A steady drift-diffusion solver for electrons can treat the mobility $\mu(E)$ as frozen while it builds each Newton correction, though the equations being solved keep the full $\mu(E)$. What the solver then ignores can be measured with a ruler on the velocity curve.

**Claim.** Let the tangent to $v(E)=\mu(E)E$ at a field $E_*$ meet the velocity axis at $v_0$. Then $v_0/v(E_*)=s$, where $s=-\,d\ln\mu/d\ln E$ at $E_*$.

**Proof.** The intercept is $v_0=v(E_*)-E_*v'(E_*)$. Since $v'=\mu+E\mu'$, the frozen-mobility part cancels:

$$v_0=-E_*^2\mu'(E_*)=s\,v(E_*).\qquad\blacksquare$$

A tangent through the origin would therefore mean that nothing is lost by freezing $\mu$.

**Consequence.** In a uniform sample of length $L$, the omitted response, proportional to $s$, feeds the next error. The response that is kept includes the drift and diffusion of the charge that accompanies a field error. For the slowest mode, $m=1$, each iteration thus multiplies a small error by

$$\lambda=\frac{s}{1+\ell^2\kappa^2},\qquad \kappa^2=\left(\frac{E_*}{2V_t}\right)^2+\left(\frac{\pi}{L}\right)^2,$$

with thermal voltage $V_t=25.85$ mV and screening length $\ell$. Solving for $\ell$ gives

$$\ell=\frac1\kappa\sqrt{\frac{v_0}{\lambda\,v(E_*)}-1}.$$

The screening length is drawn nowhere, yet everything on the right can be read or computed.

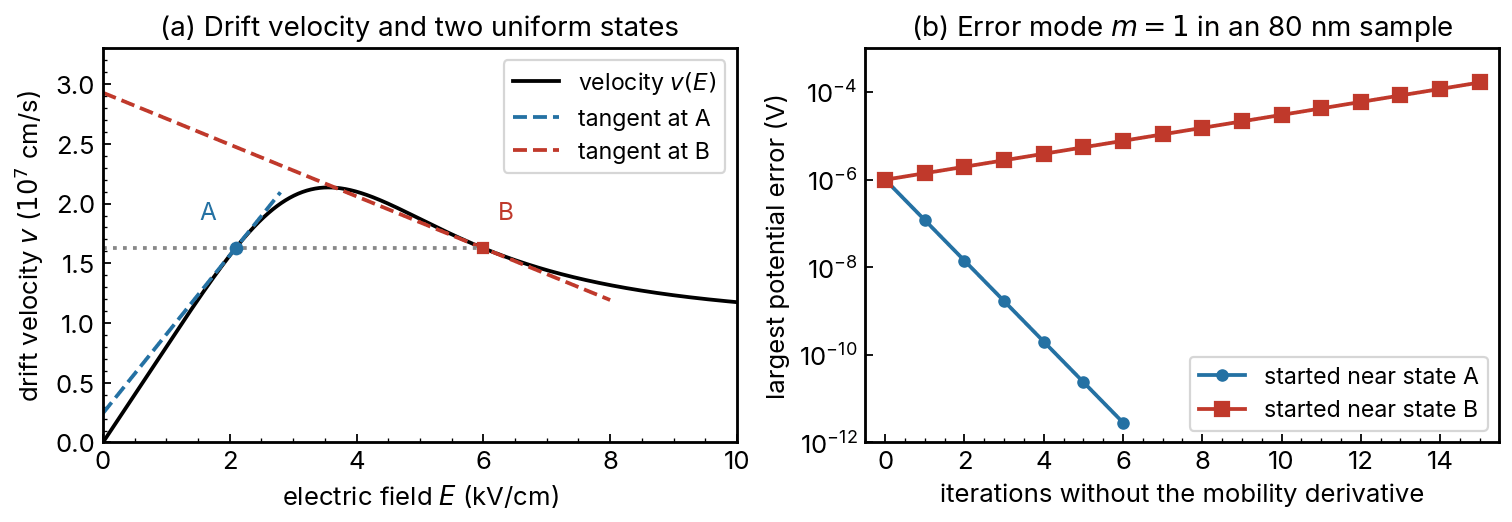

**Estimate from B.** In (a), divide the height where the red tangent meets the left axis by the height of the dotted line: $s\approx1.80$. In (b), the red squares climb by a factor of about 170 in 15 iterations, so $\lambda\approx170^{1/15}\approx1.41$. With $E_*=6$ kV/cm and $L=80$ nm, $\kappa\approx0.041$ nm⁻¹, and

$$\ell\approx\frac{\sqrt{1.80/1.41-1}}{0.041\ \text{nm}^{-1}}\approx13\ \text{nm}.$$

**Test on A.** The same sample must have the same $\ell$. At A, where $E_*\approx2.1$ kV/cm, 13 nm gives $1+\ell^2\kappa^2\approx1.26$. Read the blue intercept, divide it by the height of the dotted line and then by 1.26. The sixth power of the result, times $10^{-6}$ V, should land on the last blue circle. The sixth power is a strict judge: an intercept read 10 % too high lifts the prediction by a factor of 1.8, a quarter of a decade.

The points in (b) follow the linearized error law, so agreement confirms the tangent construction and the value of $\ell$ used in the model. It doesn't show that a real 80 nm sample, where a mobility set by the local field is doubtful, would obey this velocity curve.